Dear Colleague,

When the electrons of an $n$-type body fall into traps on its surface, they leave a depleted shell behind, and in a small enough body that shell reaches the centre. Below I derive the size at which this happens for a film, a wire and a grain, the number of electrons the surface then holds, and a size below which the bands are flat to within $kT$. One calculation serves all three shapes if a number $m$ labels them: $m=1$ for the film, $m=2$ for the wire and $m=3$ for the grain. The aim is to show that the last neutral material disappears when the surface band bending reaches
\begin{equation}
V_c(R)=\frac{eNR^2}{2m\varepsilon},
\label{aim}
\end{equation}
and that the surface then holds $NR/m$ trapped electrons per unit area.

The premises are these.
\begin{enumerate}
\item The film has thickness $2R$, two equal faces and infinite lateral extent, and $r$ is the distance from its mid-plane. The wire is an infinitely long circular cylinder of radius $R$, and $r$ is the distance from its axis. The grain is a sphere of radius $R$, and $r$ is the distance from its centre. All charge densities depend on $r$ alone.
\item The donors have uniform density $N$ and are all ionised. The permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ is uniform and isotropic. Holes and other fixed charges in the volume are left out.
\item The trapped electrons come from the body itself, so body and surface together are neutral. No external field is applied.
\item The body consists of a neutral core, $r<r_0$, where the electron density $n$ equals $N$, and a shell, $r_0<r<R$, where $n=0$. This is the depletion approximation.
\item The body is in thermal equilibrium, so the Fermi level $E_F$ is the same everywhere. The conduction band edge follows the electrostatic potential $\phi$ as $E_c(r)=\text{const}-e\phi(r)$.
\end{enumerate}
I use SI units, and $e$ is the positive elementary charge. The band bending is counted as
\begin{equation}
V_s=\phi(0)-\phi(R),
\label{sign}
\end{equation}
so a positive $V_s$ means that the band edge lies higher at the surface than at the centre, by the energy $eV_s$.

\medskip
\textbf{The field.} Let $F(r)$ be the outward component of the electric field and $\rho(r)$ the charge density. I apply Gauss's law to the region inside $r$. For a length $L$ of wire, that region has a curved surface of area $2\pi rL$ and volume elements $2\pi sL\,ds$. For the grain the corresponding quantities are $4\pi r^2$ and $4\pi s^2ds$. For the film I take a box of unit cross-section between the mid-plane and $r$; symmetry makes the field vanish on the mid-plane, so the flux leaves through the face at $r$. In each case the constant factors cancel, and
\begin{equation}
\varepsilon\,r^{m-1}F(r)=\int_0^r\rho(s)\,s^{m-1}\,ds .
\label{gauss}
\end{equation}

In the core the donor charge and the electron charge cancel, so $\rho=0$ and $F=0$. In the shell $\rho=eN$, and the integral starts to grow at $r_0$:
\begin{equation}
\varepsilon\,r^{m-1}F(r)=eN\int_{r_0}^r s^{m-1}ds=\frac{eN}{m}\left(r^m-r_0^m\right).
\end{equation}
Division by $\varepsilon r^{m-1}$ gives
\begin{equation}
F(r)=\frac{eN}{m\varepsilon}\left(r-\frac{r_0^m}{r^{m-1}}\right),\qquad r_0<r<R .
\label{field}
\end{equation}
This field is positive. It points outward, from the ionised donors to the trapped electrons, and the potential falls towards the surface. The bands therefore bend upwards there, as the sign convention anticipates.

\medskip
\textbf{The band bending.} Since $F=-d\phi/dr$ and the core has no field, the potential drop is the integral of $F$ over the shell:
\begin{equation}
V_s=\int_{r_0}^{R}F\,dr=\frac{eN}{m\varepsilon}\left[\frac{R^2-r_0^2}{2}-r_0^m J_m\right],
\qquad J_m=\int_{r_0}^{R}r^{1-m}dr .
\label{general}
\end{equation}
The remaining integral is elementary for each shape:
\begin{equation}
J_1=R-r_0,\qquad J_2=\ln\frac{R}{r_0},\qquad J_3=\frac1{r_0}-\frac1R .
\label{J}
\end{equation}

For the film the bracket is $(R^2-r_0^2)/2-r_0R+r_0^2$, which is half a perfect square. Hence
\begin{equation}
V_s=\frac{eN}{2\varepsilon}\,(R-r_0)^2\qquad\text{(film)}.
\label{film}
\end{equation}
For the wire I take a factor $1/2$ out of the bracket and find
\begin{equation}
V_s=\frac{eN}{4\varepsilon}\left[R^2-r_0^2-2r_0^2\ln\frac{R}{r_0}\right]\qquad\text{(wire)}.
\label{wire}
\end{equation}
For the grain $r_0^3J_3=r_0^2-r_0^3/R$. The two terms in $r_0^2$ combine to $-3r_0^2/2$, and
\begin{equation}
V_s=\frac{eN}{6\varepsilon}\left[R^2-3r_0^2+\frac{2r_0^3}{R}\right]\qquad\text{(grain)}.
\label{grain}
\end{equation}

\medskip
\textbf{When the core disappears.} To read these formulas backwards, from a known bending to a core radius, we need to know that each bending belongs to a single $r_0$. I therefore differentiate the integral of $F$ with respect to $r_0$ at fixed $R$. The moving lower limit contributes $-F(r_0)$, which is zero by \eqref{field}. What remains is the derivative of the integrand:
\begin{equation}
\frac{dV_s}{dr_0}=-\frac{eN}{\varepsilon}\,r_0^{m-1}J_m<0\qquad(0<r_0<R).
\label{slope}
\end{equation}
The bending thus rises steadily as the core shrinks. It starts from zero at $r_0=R$, where there is no shell. At the other end, $r_0\to0$, the term $r_0^mJ_m$ becomes $r_0(R-r_0)$, $r_0^2\ln(R/r_0)$ or $r_0^2-r_0^3/R$ for the three shapes. Each of these tends to zero; in the wire the factor $r_0^2$ overcomes the logarithm. The bracket in \eqref{general} then tends to $R^2/2$, and the bending tends to $V_c(R)$ of \eqref{aim}.

It follows that a bending between zero and $V_c(R)$ fixes one core radius, and that no arrangement with a core can supply a bending above $V_c(R)$. For a required bending $V_0$, setting $V_c(R)=V_0$ and solving for $R$ gives the critical size
\begin{equation}
R_c=\sqrt{\frac{2m\varepsilon V_0}{eN}} .
\label{Rc}
\end{equation}
Bodies with $R>R_c$ keep a neutral core, and bodies with $R\le R_c$ have none. For your wires the critical diameter is $2R_c$ with $m=2$.

\medskip
\textbf{How many electrons the surface holds.} Let $N_s$ be the number of trapped electrons per unit surface area. Neutrality equates $N_s$ times the surface area to $N$ times the shell volume. The ratio of shell volume to surface area is $(R^m-r_0^m)/(mR^{m-1})$ for all three shapes, where in the film each face is paired with its own half of the thickness. Therefore
\begin{equation}
N_s=\frac{N}{m}\,\frac{R^m-r_0^m}{R^{m-1}},
\qquad N_s\to\frac{NR}{m}\quad\text{as } r_0\to0 .
\label{Ns}
\end{equation}
The field \eqref{field} taken at $r=R$ equals $eN_s/\varepsilon$, so the trapped charge terminates the interior field and none remains outside. This agrees with the premise of overall neutrality.

The count in \eqref{Ns} sets a second condition for full depletion. If the surface offers fewer than $NR/m$ trap places per unit area, then $N_s$ stays below $NR/m$ and \eqref{Ns} requires $r_0>0$. A core then survives however deep the traps lie in energy. Full depletion thus needs enough trap places as well as a large enough bending.

\medskip
\textbf{What happens below the critical size.} Here I add a premise about the surface: its traps are so numerous that they hold the band edge at a fixed height $\Phi=E_c(R)-E_F$. Let $\zeta=E_c-E_F$ be the value in neutral material, which the donor density and the temperature determine. A body with a core then has the bending
\begin{equation}
eV_0=\Phi-\zeta ,
\label{pin}
\end{equation}
and this $V_0$ is the one to insert in \eqref{Rc}.

In a body with $R<R_c$ the donors run out before the bending reaches $V_0$. The potential drop is $V_c(R)$, which is smaller than $V_0$. Starting from the fixed band edge at the surface and going inwards, we find at the centre
\begin{equation}
E_c(0)-E_F=\Phi-eV_c(R)=\zeta+e\left[V_0-V_c(R)\right].
\label{lift}
\end{equation}
As the body gets thinner, the bands become flatter, and at the same time the band edge at the centre moves up relative to the Fermi level. A thin depleted wire therefore has a small band bending and yet a band edge at its centre that lies well away from its neutral position. The two quantities must be kept apart when a measured surface barrier is translated into a potential profile.

\medskip
\textbf{Comparison with a flat surface.} On a thick film the bending $V_0$ depletes a depth
\begin{equation}
W=\sqrt{\frac{2\varepsilon V_0}{eN}},\qquad\text{so that}\qquad R_c=\sqrt m\,W .
\label{W}
\end{equation}
A wire whose radius lies between $W$ and $\sqrt2\,W$ is thus fully depleted, although the planar formula would leave it a core.

The reason is geometrical. By Gauss's law the field in the shell is $(eN/\varepsilon)\int_{r_0}^r(s/r)^{m-1}ds$. Since $s\le r$, this is at most the planar value $(eN/\varepsilon)(r-r_0)$. A shell of given depth $w=R-r_0$ therefore produces less bending in a wire or grain than in a film, and a given bending needs a deeper shell.

For a thin shell we can find the size of the effect. Put $u=w/R$, so that $r_0=R(1-u)$. For the grain the bracket in \eqref{grain}, divided by $R^2$, is
\begin{equation}
1-3(1-u)^2+2(1-u)^3=3u^2-2u^3 .
\end{equation}
For the wire I use $\ln(R/r_0)=-\ln(1-u)$ and expand the logarithm for $u<1$. The bracket in \eqref{wire}, divided by $R^2$, is
\begin{equation}
1-(1-u)^2+2(1-u)^2\ln(1-u)=2u^2-\tfrac23u^3+\dots
\end{equation}
Together with \eqref{film}, these expressions read
\begin{equation}
V_s=\frac{eNw^2}{2\varepsilon}\left[1-\frac{m-1}{3}\,\frac wR+\dots\right].
\label{thin}
\end{equation}
The planar formula is recovered as $w/R\to0$, and the first correction has the sign that the geometrical argument requires. For the film and the grain the series ends with the terms shown.

\medskip
\textbf{When the bands are flat within $kT$.} For this question the sharp edge between core and shell can be dropped. I keep the other premises about the body and require of the electron density that $0\le n(r)\le N$. The charge density $\rho=e(N-n)$ then lies between zero and $eN$, and \eqref{gauss} gives
\begin{equation}
0\le F(r)\le\frac{eN}{\varepsilon r^{m-1}}\int_0^r s^{m-1}ds=\frac{eNr}{m\varepsilon}.
\label{bound}
\end{equation}
Because $F$ is nowhere negative, the potential does not rise on the way out, and the largest potential difference in the body is the one between centre and surface. Integration of \eqref{bound} from $0$ to $R$ yields
\begin{equation}
0\le V_s\le\frac{eNR^2}{2m\varepsilon}=V_c(R).
\end{equation}
With the Debye length
\begin{equation}
L_D=\sqrt{\frac{\varepsilon kT}{e^2N}}
\label{LD}
\end{equation}
this becomes
\begin{equation}
\frac{eV_s}{kT}\le\frac{R^2}{2mL_D^2}.
\end{equation}
The bands are therefore flat to within $kT$ if
\begin{equation}
R<R_f=\sqrt{2m}\,L_D .
\label{flat}
\end{equation}
This condition is sufficient for any degree of depletion. In a fully depleted body $n=0$, the upper bound is attained, and the condition is also necessary. Division of \eqref{Rc} by \eqref{flat} gives
\begin{equation}
\frac{R_c}{R_f}=\sqrt{\frac{eV_0}{kT}} ,
\end{equation}
in which neither the shape nor the doping appears. When $eV_0>kT$, there is a range of sizes between $R_f$ and $R_c$ in which the body is fully depleted and its bands still bend by more than $kT$.

\medskip
\textbf{An illustration for $n$-GaN nanowires.} Consider wires whose critical diameter is to lie between 80 and 100 nm, at 300 K. For $\varepsilon_r$ I take the compiled static dielectric constant of wurtzite GaN along $c$, 10.4 (Ioffe Institute, 300 K), and assume that the model wire is isotropic with this value. I further assume a donor density $N$ of 0.0006 nm$^{-3}$ and a required bending $V_0$ of 0.5 V. To convert densities, use $1~\mathrm{nm}^{-3}=10^{21}~\mathrm{cm}^{-3}$ and $1~\mathrm{nm}^{-2}=10^{14}~\mathrm{cm}^{-2}$. The results belong to this model wire.

Equation \eqref{Rc} with $m=2$ gives a critical radius of 43.8 nm, that is, a critical diameter of 87.5 nm, inside the desired range. At this diameter the surface holds 0.0131 trapped electrons per nm$^2$ by \eqref{Ns}. The planar depth \eqref{W} is 30.9 nm, and twice this depth would put the critical diameter at 61.9 nm, which is too small by the factor $\sqrt2$.

Now take a thicker wire, of diameter 120 nm. Dividing \eqref{wire} by $eNR^2/(4\varepsilon)$ and writing $x=r_0/R$, we have to solve
\begin{equation}
1-x^2+2x^2\ln x=\left(\frac{R_c}{R}\right)^2 .
\end{equation}
The root is $x=$ 0.410, so the neutral core has a diameter of 49.2 nm and fills a fraction $x^2=$ 0.168 of the cross-section. Subtracting the planar depth from the radius on each side would have given a core diameter of 58.1 nm, which is too large.

A thinner wire, of diameter 60 nm, lies below the critical size. Its band bending is $V_c=$ 0.235 V instead of 0.5 V. If its surface is pinned as in \eqref{pin}, then by \eqref{lift} the band edge on its axis lies 0.265 eV higher above the Fermi level than in neutral material.

The Debye length is 4.98 nm, and \eqref{flat} gives flat bands within $kT$ for diameters below 19.9 nm. Between this diameter and 87.5 nm the model wire, with its surface pinned, has no neutral core, but its bands still bend by more than $kT$.

The wire diameter $2R$ is varied in the plot, which shows the band bending $eV_s$ and the rise of the band edge on the axis, relative to $E_F$, above its neutral position; the surface is pinned, with $\varepsilon_r=$ 10.4, $N=$ 0.0006 nm$^{-3}$, $V_0=$ 0.5 V and $T=$ 300 K held fixed. Below $2R_c$ the bending falls as the square of the diameter, and the band edge on the axis rises by just the amount that the bending loses. Above $2R_c$ the bending stays at $eV_0$ and the band edge on the axis keeps its neutral position.

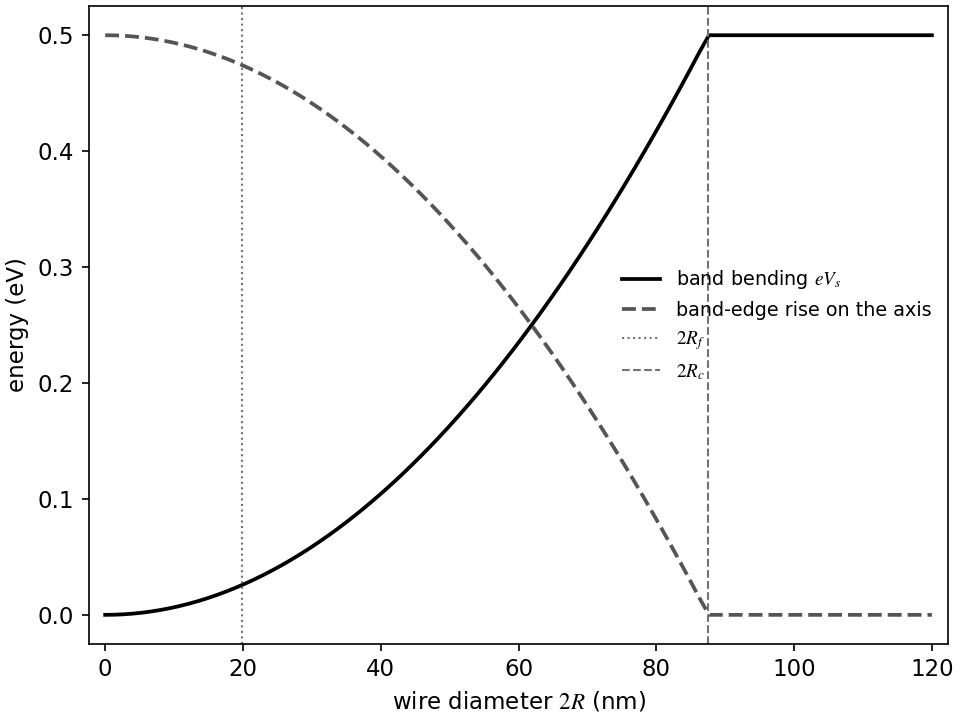

